\section*{Where does the iron--acceptor pairing time come from, and does it carry over to copper?}

\textbf{Question.} I am trying to understand the pairing of interstitial iron, $\mathrm{Fe}_i^+$, with ionised acceptors in p-type silicon. The formula I want to use says that the free iron decays exponentially with the time constant $\varepsilon k_BT/(q^2DN_A)$, where $D$ is the diffusivity of the ion and $N_A$ the acceptor concentration. It is supposed to follow from a ``capture radius'' $R=q^2/(4\pi\varepsilon k_BT)$. But the Coulomb force has no edge, so why should there be a radius, and why does the size of the acceptor not appear? What has to be assumed? And can I use the same formula for interstitial copper pairing with boron at $300$ K?

\section*{Answer}

Your formula gives the mean time that a free ion waits to be captured. It is also the time constant of the pairing if the pairs break up much more slowly than they form. The eight problems below derive it, find its conditions, and apply it to a model of copper and boron.

We use SI units, with $q>0$ the elementary charge and $\varepsilon=\varepsilon_r\varepsilon_0$ the absolute permittivity. The premises are these.

\begin{itemize}
\item The crystal is a uniform, isotropic dielectric at a uniform temperature $T$, with no applied field.
\item The acceptors are immobile and fully ionised, each with charge $-q$.
\item The metal ions keep the charge $+q$, do not interact with one another, and move by drift and diffusion with a constant diffusivity $D$. Their concentration in the unpaired state is $n$.
\item An ion that reaches a contact distance $a$ from an acceptor is bound at once. The pair is neutral and captures no further ion.
\end{itemize}

Screening is left out until Problem 5, and the breaking up of pairs until Problem 6.

\subsection*{Problem 1. The flux near one acceptor}

Put one acceptor at the origin. Write the flux of ions around it in terms of $D$ and a single length.

\textbf{Solution.} The potential energy of an ion at distance $r$ is $U(r)=-q^2/(4\pi\varepsilon r)$. Let $\mu$ be the mobility, the drift velocity per unit electric field. The force $-\nabla U$ then gives the velocity $-(\mu/q)\nabla U$, and the particle flux is
\begin{equation}
\mathbf j=-D\nabla n-\frac{\mu}{q}\,n\nabla U .
\end{equation}
In thermal equilibrium the flux vanishes and $n\propto e^{-U/k_BT}$, so that $\nabla n=-n\nabla U/k_BT$. The two terms cancel if $\mu=qD/k_BT$, which is the Einstein relation. Measure the energy in units of $k_BT$:
\begin{equation}\label{eq:R}
u(r)=\frac{U(r)}{k_BT}=-\frac{R}{r},\qquad R=\frac{q^2}{4\pi\varepsilon k_BT}.
\end{equation}
Thus $R$ is the distance at which the Coulomb attraction has the energy $k_BT$. For a spherically symmetric distribution the radial flux, counted positive outward, is
\begin{equation}\label{eq:flux}
j_r=-D\left(\frac{dn}{dr}+n\frac{du}{dr}\right)=-De^{-u}\frac{d}{dr}\left(ne^{u}\right).
\end{equation}
The second form follows from the product rule and holds for any differentiable $u(r)$.

\subsection*{Problem 2. The steady capture current}

Hold the concentration at $n_\infty$ far from the acceptor and set $n(a)=0$. Find the steady number $J$ of ions captured per unit time, the capture coefficient $\kappa=J/n_\infty$, and the profile $n(r)$.

\textbf{Solution.} In a steady state no ions accumulate between two spheres, so the inward current $J=-4\pi r^2j_r$ is the same at every radius. Equation \eqref{eq:flux} becomes
\begin{equation}\label{eq:first}
\frac{d}{dr}\left(ne^{u}\right)=\frac{J}{4\pi D}\,\frac{e^{u}}{r^2}.
\end{equation}
Integrate from $a$ to infinity. The product $ne^u$ is zero at the lower limit, and it is $n_\infty$ at the upper limit for any potential that vanishes there. Hence
\begin{equation}\label{eq:general}
\kappa=4\pi D\left[\int_a^\infty\frac{e^{u(r)}}{r^2}\,dr\right]^{-1}.
\end{equation}
For the Coulomb potential substitute $x=R/r$, with $dr/r^2=-dx/R$:
\begin{equation}
\int_a^\infty\frac{e^{-R/r}}{r^2}\,dr=\frac1R\int_0^{R/a}e^{-x}\,dx=\frac{1-e^{-R/a}}{R}.
\end{equation}
The capture coefficient, a volume per unit time, is therefore
\begin{equation}\label{eq:kappa}
\kappa=\frac{4\pi DR}{1-e^{-R/a}}.
\end{equation}
Integrating \eqref{eq:first} from $a$ to a finite $r$ and multiplying by $e^{-u}$ gives the profile,
\begin{equation}\label{eq:profile}
n(r)=n_\infty\,\frac{1-e^{R/r-R/a}}{1-e^{-R/a}}.
\end{equation}

When the attraction is switched off, $R\to0$, equation \eqref{eq:kappa} tends to $4\pi Da$, the coefficient of an absorbing sphere of radius $a$ that exerts no force. In the opposite limit, $R\gg a$, it tends to
\begin{equation}\label{eq:k0}
\kappa_0=4\pi DR=\frac{q^2D}{\varepsilon k_BT}.
\end{equation}
The attracting acceptor thus collects ions at the same rate as a force-free absorbing sphere of radius $R$, and this is the meaning of ``capture radius''. The contact distance enters through the relative difference $(\kappa-\kappa_0)/\kappa=e^{-R/a}$, which falls exponentially as $R/a$ grows.

\subsection*{Problem 3. Why the size of the acceptor drops out}

(a) Split the current $J$ into its drift and diffusion parts. (b) Find the probability $w(r)$ that an ion released at distance $r$ from an isolated acceptor is eventually captured.

\textbf{Solution.} (a) The inward drift speed is the mobility times the field,
\begin{equation}
v(r)=\frac{\mu q}{4\pi\varepsilon r^2}=\frac{DR}{r^2}.
\end{equation}
The drift current through a sphere is $4\pi r^2vn=\kappa_0n(r)$. Dividing it by $J=\kappa n_\infty$ and using \eqref{eq:kappa} and \eqref{eq:profile}, we obtain
\begin{equation}
\frac{J_{\rm drift}}{J}=1-e^{R/r-R/a},\qquad \frac{J_{\rm diff}}{J}=e^{R/r-R/a}.
\end{equation}
For $r\ge2a$ the share of diffusion is at most $e^{-R/2a}$, and by \eqref{eq:profile} the concentration falls short of $n_\infty$ by no more than that fraction. For $R\gg a$ the ions therefore drift inward at nearly uniform concentration. The field falls as $1/r^2$ and the area of a sphere grows as $r^2$, so every sphere passes the same drift current $(q\mu/\varepsilon)n_\infty=\kappa_0n_\infty$. The radius at which the ions are finally removed cancels out of this product.

(b) The capture probability obeys the stationary backward Kolmogorov equation of the same drift and diffusion,
\begin{equation}
\frac{d}{dr}\left(r^2e^{-u}\frac{dw}{dr}\right)=0,\qquad w(a)=1,\quad w(\infty)=0 .
\end{equation}
One integration gives $dw/dr\propto e^{-R/r}/r^2$. A second one, with the boundary values, gives
\begin{equation}
w(r)=\frac{1-e^{-R/r}}{1-e^{-R/a}}.
\end{equation}
For $R\gg a$ an ion released at $r=R$ is captured with probability $1-e^{-1}=0.632$, so the sphere of radius $R$ is no sharp boundary. For $r\gg R$ the probability tends to $R/r$, which is the solution of the same equation for a force-free sphere of radius $R$.

\subsection*{Problem 4. From one acceptor to the pairing time}

A crystal holds acceptors at concentration $N_A$ and metal ions at total concentration $N_0<N_A$, all unpaired at $t=0$. Assume that each unpaired acceptor captures independently, with the steady coefficient $\kappa_0$ and with $n_\infty$ equal to the mean free concentration $n(t)$. Find $n(t)$ and its limit for $N_0\ll N_A$.

\textbf{Solution.} The concentration of pairs is $P=N_0-n$, so that of unpaired acceptors is $N_A-P=\Delta+n$, with $\Delta=N_A-N_0$. Each of them removes $\kappa_0n$ ions per unit time:
\begin{equation}\label{eq:rate}
\frac{dn}{dt}=-\kappa_0\,n\,(\Delta+n).
\end{equation}
The reciprocal $y=1/n$ obeys the linear equation $dy/dt=\kappa_0(y\Delta+1)$. Solving it with $y(0)=1/N_0$ and inverting gives
\begin{equation}
n(t)=\frac{N_0\,\Delta}{N_A\,e^{\kappa_0t\Delta}-N_0}.
\end{equation}
By \eqref{eq:rate} the momentary decay rate $-d\ln n/dt$ starts at $\kappa_0N_A$ and falls towards $\kappa_0(N_A-N_0)$. Its relative change over the whole process is $N_0/N_A$. For $N_0\ll N_A$ the rate is therefore constant and the decay is exponential, $n=N_0e^{-t/\tau_c}$, with
\begin{equation}\label{eq:tau}
\boxed{\;\tau_c=\frac{1}{4\pi DRN_A}=\frac{\varepsilon k_BT}{q^2DN_A}\;}
\end{equation}
The factor $4\pi$ from the area of the sphere has cancelled the one in Coulomb's law. Since $e^{-t/\tau_c}$ is the probability that a given ion is still free at time $t$, the mean waiting time for capture is $\tau_c$.

Within these premises the metal enters through $D$ and the acceptor through $N_A$, so all singly charged acceptors give the same capture time at equal concentration. If in addition $D=D_0e^{-E_m/k_BT}$, with $D_0$, the migration energy $E_m$ and $\varepsilon$ independent of temperature, a plot of $\ln(\tau_cN_A/T)$ against $1/k_BT$ is a straight line of slope $E_m$.

\subsection*{Problem 5. Screening and the other acceptors}

Let the acceptors be compensated by holes at concentration $p=N_A$, with $N_0\ll N_A$. (a) Find the parameter that measures how far the acceptors can be treated as isolated, steady sinks. (b) Bound the change in $\kappa$ when the potential is taken to have the screened Debye--H\"uckel form. (c) Find the change in the capture current when the other acceptors are represented by a uniform absorbing background.

\textbf{Solution.} (a) The Debye length $\lambda$ of the holes is given by
\begin{equation}\label{eq:debye}
\lambda^2=\frac{\varepsilon k_BT}{q^2p}=\frac{1}{4\pi RN_A}=D\tau_c .
\end{equation}
The screening length thus equals the diffusion length $\sqrt{D\tau_c}$ of an ion before capture. Define
\begin{equation}\label{eq:eta}
\eta=\frac{R}{\lambda}=\sqrt{4\pi R^3N_A}.
\end{equation}
The mean number of acceptors in a sphere of radius $R$ is $\eta^2/3$. The time $R^2/D$ for diffusion across the capture radius, divided by $\tau_c$, is $\eta^2$. The single condition $\eta\ll1$ therefore makes the capture spheres sparse and makes transport across one of them fast compared with the decay of $n$. It does not contain $D$, so it is the same for slow and fast ions.

(b) Take $u_s(r)=-(R/r)e^{-r/\lambda}$. Since $0\le1-e^{-z}\le z$ for $z\ge0$,
\begin{equation}
0\le u_s-u=\frac Rr\left(1-e^{-r/\lambda}\right)\le\eta .
\end{equation}
The integrand of \eqref{eq:general} is thereby multiplied at every radius by a factor between $1$ and $e^{\eta}$. The screened coefficient $\kappa_s$ obeys
\begin{equation}\label{eq:bound}
e^{-\eta}\le\frac{\kappa_s}{\kappa}\le1 ,
\end{equation}
and the substitution $x=R/r$ gives its value as
\begin{equation}\label{eq:screened}
\frac{\kappa_s}{\kappa}=\left(1-e^{-R/a}\right)\left[\int_0^{R/a}\exp\left(-xe^{-\eta/x}\right)dx\right]^{-1}.
\end{equation}

(c) Replace the chosen acceptor by its equivalent force-free sphere of radius $R$. Let the others remove ions at the rate $n/\tau_c$ per unit volume, and let a uniform source $n_\infty/\tau_c$ keep the state steady. Then $D\nabla^2n=(n-n_\infty)/\tau_c$, and by \eqref{eq:debye} the solution that vanishes at $r=R$ and tends to $n_\infty$ far away is
\begin{equation}
n(r)=n_\infty\left[1-\frac Rr\,e^{-(r-R)/\lambda}\right].
\end{equation}
The current into the sphere is
\begin{equation}\label{eq:neighbours}
J=4\pi R^2D\,\frac{dn}{dr}\bigg|_{r=R}=\kappa_0n_\infty(1+\eta).
\end{equation}
In these two separate models screening lowers the capture current and the absorbing background raises it. Each relative change is at most $\eta$, so both vanish in the dilute limit in which \eqref{eq:tau} is stated.

\subsection*{Problem 6. Pairs that break up}

Let each ion be either free or paired. A free ion occupies one of $N_i$ interstitial sites per unit volume. A paired ion occupies one of $Z$ sites beside an acceptor, inside the contact sphere, where its energy is lower by $E_b$ and its vibrational entropy is the same. Let pairs release free ions at the constant rate $1/\tau_d$ per pair. For $N_0\ll N_A\ll N_i$, find $\tau_d$, the decay of $n$, and the condition under which \eqref{eq:tau} is its time constant.

\textbf{Solution.} All sites are sparsely occupied, so Boltzmann statistics apply. In equilibrium the ratio of paired to free ions is the ratio of the numbers of sites times the Boltzmann factor:
\begin{equation}\label{eq:K}
\frac{P}{n}=KN_A,\qquad K=\frac{Z}{N_i}\,e^{E_b/k_BT}.
\end{equation}
With release included, the rate equation is
\begin{equation}\label{eq:both}
\frac{dn}{dt}=-\frac{n}{\tau_c}+\frac{N_0-n}{\tau_d}.
\end{equation}
Its stationary state has $P/n=\tau_d/\tau_c$, which must agree with \eqref{eq:K}. This detailed balance fixes the lifetime of a pair,
\begin{equation}\label{eq:taud}
\tau_d=KN_A\tau_c=\frac{K}{\kappa_0},
\end{equation}
which is independent of $N_A$. Equation \eqref{eq:both} is linear, and its solution with $n(0)=N_0$ is
\begin{equation}\label{eq:decay}
n(t)=N_0\left[1-f+fe^{-t/\tau}\right],\qquad f=\frac{KN_A}{1+KN_A}.
\end{equation}
Here $f$ is the fraction of the ions that is paired in equilibrium, and the relaxation time $\tau$ is given by
\begin{equation}\label{eq:relax}
\frac1\tau=\frac1{\tau_c}+\frac1{\tau_d}=\kappa_0\left(N_A+\frac1K\right),\qquad \tau=f\,\tau_c .
\end{equation}
The decay is still exponential, but it is faster than $\tau_c$ indicates and it stops at the free fraction $1-f$. Its initial slope is $-N_0f/\tau=-N_0/\tau_c$, whatever the binding energy.

To express the condition as an energy, write $KN_A=e^{(E_b-E_*)/k_BT}$ with
\begin{equation}\label{eq:Estar}
E_*=k_BT\ln\frac{N_i}{ZN_A}.
\end{equation}
At $E_b=E_*$ half of the ions are paired and $\tau=\tau_c/2$. The relative difference $(\tau_c-\tau)/\tau_c=1-f$ is at most a chosen tolerance $\delta$ when
\begin{equation}\label{eq:criterion}
E_b\ge E_*+k_BT\ln\frac{1-\delta}{\delta}.
\end{equation}
Together with the premises at the start, the conditions for \eqref{eq:tau} to be the pairing time are thus $R\gg a$, $N_0\ll N_A$, $\eta\ll1$ and $KN_A\gg1$.

\subsection*{Problem 7. A slow, strongly bound ion as a model of iron}

Take $T=300$ K, $N_A=1 \times 10^{15}\ \mathrm{cm^{-3}}$ and $N_0=1 \times 10^{12}\ \mathrm{cm^{-3}}$. Represent the silicon by a model host with the assumed parameters $\varepsilon_r=12$, $a=0.5$ nm, $N_i=5 \times 10^{22}\ \mathrm{cm^{-3}}$ and $Z=4$. Represent $\mathrm{Fe}_i^+$ by an ion with the assumed values $D=5 \times 10^{-15}\ \mathrm{cm^2/s}$ and $E_b=0.65$ eV. Check the four conditions, with the tolerance $\delta=0.01$ for dissociation, and find the pairing time of this model.

\textbf{Solution.} Equation \eqref{eq:R} gives $R=4.64$ nm. Then $R/a=9.28$, and the contact distance changes the capture coefficient by the fraction $e^{-R/a}=9.3 \times 10^{-5}$. The consumption of acceptors changes the decay rate by the fraction $N_0/N_A=0.001$.

The Debye length is $\lambda=131$ nm, so $\eta=0.0355$. Numerical integration of \eqref{eq:screened} gives $\kappa_s/\kappa=0.967$, above the lower bound $0.965$ of \eqref{eq:bound}. The background factor in \eqref{eq:neighbours} is $1.035$. Each of these two effects changes the capture current by less than one part in twenty, and the times below are computed with $\kappa_0$.

The threshold energy \eqref{eq:Estar} is $E_*=0.422$ eV, and criterion \eqref{eq:criterion} asks for $E_b\ge0.541$ eV. The assumed binding energy meets it, and the free fraction left in equilibrium is $1-f=1.5 \times 10^{-4}$. The pairing time of the iron model is therefore the capture time,
\begin{equation}
\tau\simeq\tau_c=3.43 \times 10^{4}\ \mathrm{s}.
\end{equation}

\subsection*{Problem 8. Interstitial copper and boron at $300$ K}

Keep the host, the temperature and the concentrations of Problem 7, with boron as the acceptor $\mathrm{B}^-$. Represent interstitial copper by a singly charged ion $\mathrm{Cu}_i^+$ with the assumed values $D=3 \times 10^{-7}\ \mathrm{cm^2/s}$ and $E_b=0.45$ eV, so that the results are those of this model. Here $D$ is the diffusivity of the unpaired ion. (a) Find the capture time. (b) Decide whether it is the pairing time. (c) Repeat for ten times less and ten times more boron, and show how $D$ and $K$ can be recovered from relaxation times.

\textbf{Solution.} (a) The quantities $R/a$, $N_0/N_A$ and $\eta$ contain neither $D$ nor $E_b$, so the first three conditions hold as in Problem 7. Equations \eqref{eq:k0} and \eqref{eq:tau} give
\begin{equation}
\kappa_0=1.75 \times 10^{-12}\ \mathrm{cm^3/s},\qquad \tau_c=0.571\ \mathrm{ms}.
\end{equation}
Capture is faster than in the iron model by the ratio of the two diffusivities, $6.0 \times 10^{7}$.

(b) The binding energy lies $1.07\,k_BT$ above $E_*$ and below the $0.541$ eV required by \eqref{eq:criterion}, so dissociation has to be kept. Equation \eqref{eq:K} gives $K=2.90 \times 10^{-15}\ \mathrm{cm^3}$ and $KN_A=2.90$. From \eqref{eq:taud}, \eqref{eq:decay} and \eqref{eq:relax},
\begin{equation}
\tau_d=1.66\ \mathrm{ms},\qquad f=0.744,\qquad \tau=0.425\ \mathrm{ms}.
\end{equation}
In equilibrium each ion alternates between free intervals of mean length $\tau_c$ and paired intervals of mean length $\tau_d$. Inserting the relaxation time $\tau$ in place of $\tau_c$ in \eqref{eq:tau} would return the diffusivity $D/f$, too large by the factor $1.34$.

(c) The capture time scales as $1/N_A$ and $\eta$ as $\sqrt{N_A}$, while $K$ and $\tau_d$ stay fixed. The same formulas give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$N_A$ ($\mathrm{cm^{-3}}$) & $\eta$ & $\tau_c$ (ms) & $f$ & $\tau$ (ms)\\
\hline
$1 \times 10^{14}$ & $0.0112$ & $5.71$ & $0.225$ & $1.29$\\
$1 \times 10^{15}$ & $0.0355$ & $0.571$ & $0.744$ & $0.425$\\
$1 \times 10^{16}$ & $0.112$ & $0.0571$ & $0.967$ & $0.0552$\\
\hline
\end{tabular}
\end{center}

At the lowest doping most of the ions stay free, and dissociation supplies the larger part of $1/\tau$. At the highest doping more than nine tenths are paired and $\tau$ is within a tenth of $\tau_c$, while $\eta$ has grown to more than a tenth.

The acceptor concentration $N_A$ is varied in the figure, which shows the three times of the copper model in the limit $N_0\ll N_A$, at fixed $T=300$ K, $D=3 \times 10^{-7}\ \mathrm{cm^2/s}$ and $E_b=0.45$ eV. The capture time $\tau_c$ falls as $1/N_A$ and crosses the constant pair lifetime $\tau_d$ at $N_A=1/K=3.4 \times 10^{14}\ \mathrm{cm^{-3}}$, where half of the ions are paired in equilibrium. The relaxation time $\tau$ lies below both: it approaches your formula for $\tau_c$ at high doping, but levels off towards $\tau_d=1.66$ ms at low doping.

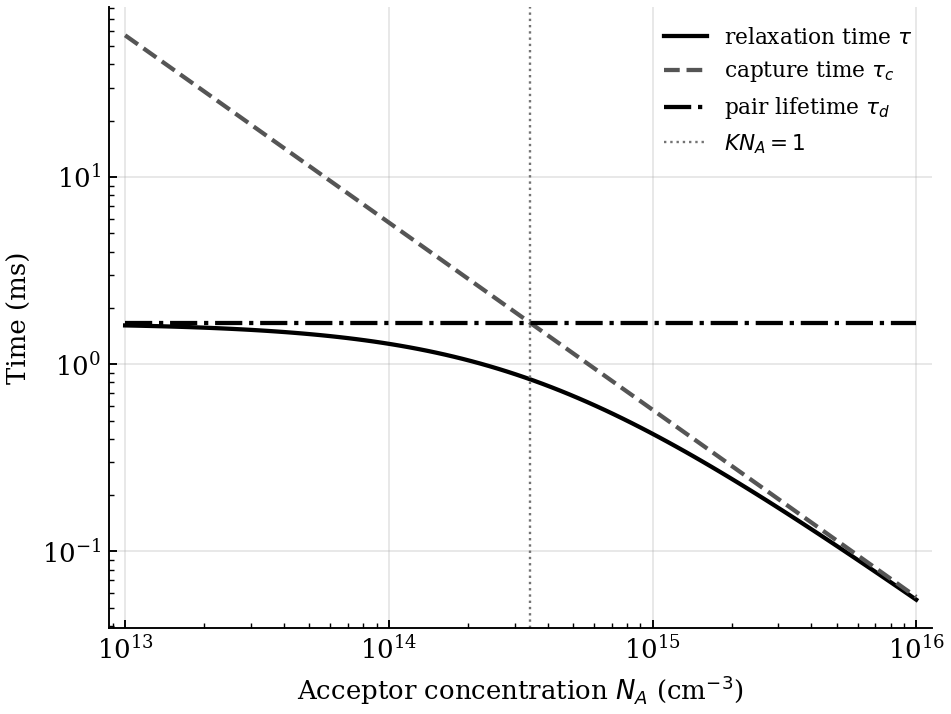

By \eqref{eq:relax}, $1/\tau$ is a linear function of $N_A$ with slope $\kappa_0$ and intercept $\kappa_0/K$. The slope yields $D=\kappa_0\varepsilon k_BT/q^2$ without knowledge of the binding energy, and the ratio of slope to intercept yields $K$.

For the copper model at $300$ K with $1 \times 10^{15}$ boron atoms per cubic centimetre, your formula thus gives the capture time, $0.571$ ms. The pairing itself relaxes with the shorter time $f\tau_c=0.425$ ms and leaves $25.6\,\%$ of the copper unpaired.